Appendix: Response of the Sb₂–Sb₄ equilibrium to pressure, temperature and volume

Premises. A model antimony vapour consists of Sb₂ and Sb₄, both ideal gases, in equilibrium through 2 Sb₂ = Sb₄. No condensed phase is present. The partial pressures are p₂ and p₄, their sum is P, and K = p₄/p₂² has the unit of inverse pressure. At 950 K and P = 10 Pa (the starting state) the assumed constant is K = 0.1 Pa⁻¹. The assumed reaction enthalpy, per mole of Sb₄ formed, is ΔH = −200 kJ/mol, independent of temperature.

Question. How does the share f of antimony atoms bound in Sb₄ respond when one condition of the starting state is changed?
(a) P is raised to 100 Pa at constant temperature.
(b) The temperature is raised to 1000 K at constant P.
(c) The volume is doubled at constant temperature and constant number of atoms.
(d) An inert ideal gas is added at constant temperature, volume and number of antimony atoms.

Crossover relations. Inserting p₄ = K p₂² into P = p₂ + p₄ gives a quadratic equation for K p₂ with the positive root

K p₂ = (s − 1)/2, where s = √(1 + 4KP).

It follows that

p₄/p₂ = K p₂ = (s − 1)/2,
f = 4p₄/(2p₂ + 4p₄) = 1 − 1/s.

Each species holds half the atoms at s = 2, that is KP = 3/4. The partial pressures are equal at s = 3, that is KP = 2. The starting state has KP = 1, between these two points: Sb₄ holds more than half the atoms, while Sb₂ has the higher partial pressure.

Reasoning.
(a) K is unchanged and KP grows in proportion to P, so f rises. KP becomes 10, which exceeds 2, so Sb₄ now also has the higher partial pressure.
(b) Since d ln K/dT = ΔH/(RT²) and ΔH is negative, K falls, and f falls with it. Integration gives

K(T) = K(T₀) exp[−(ΔH/R)(1/T − 1/T₀)], with T₀ = 950 K.

KP drops to 0.282, below 3/4, so Sb₂ takes over the majority of the atoms.
(c) The atom density is proportional to a = 2p₂ + 4p₄, and Ka = s(s − 1). Doubling the volume halves Ka, so s and f fall. The half-share point lies at Ka = 2; Ka goes from 2.76 to 1.38 and thus passes it. Each Sb₄ that dissociates adds one molecule, so P falls to more than half its initial value.
(d) K and a are unchanged. Hence s is unchanged, and the response is zero.

Calculation. For (c), the positive root of s(s − 1) = Ka is s = [1 + √(1 + 4Ka)]/2, with the halved Ka. The results are:

Start: s = 2.24, f = 0.553, p₄/p₂ = 0.618
(a): s = 6.40, f = 0.844, p₄/p₂ = 2.70; change in f: 0.291
(b): s = 1.46, f = 0.314, p₄/p₂ = 0.229; change in f: -0.238
(c): s = 1.78, f = 0.437, p₄/p₂ = 0.389; change in f: -0.115
(d): all values as at the start; change in f: 0

At which KP does Sb₄ come to hold most of the atoms, and at which does it come to have the higher partial pressure? The plot shows f and the pressure share p₄/P, which depend on KP alone: f crosses one half at KP = 3/4, p₄/P only at KP = 2. The points mark f, from left to right, for (b), (c), the starting state, which (d) leaves unchanged, and (a); (b) and (c) lie below the first crossing, and (a) lies beyond the second.

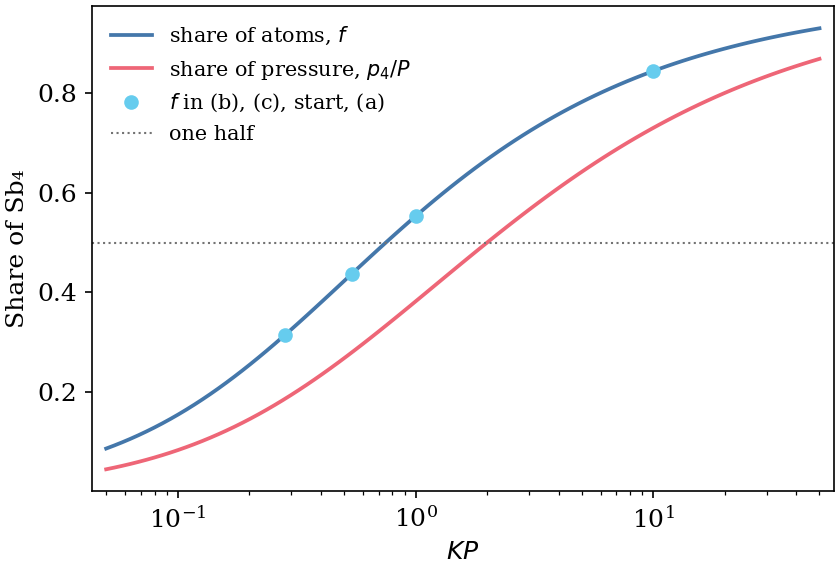

In (c) the antimony pressure P becomes 5.40 Pa. All these numbers belong to the model with its assumed K and ΔH.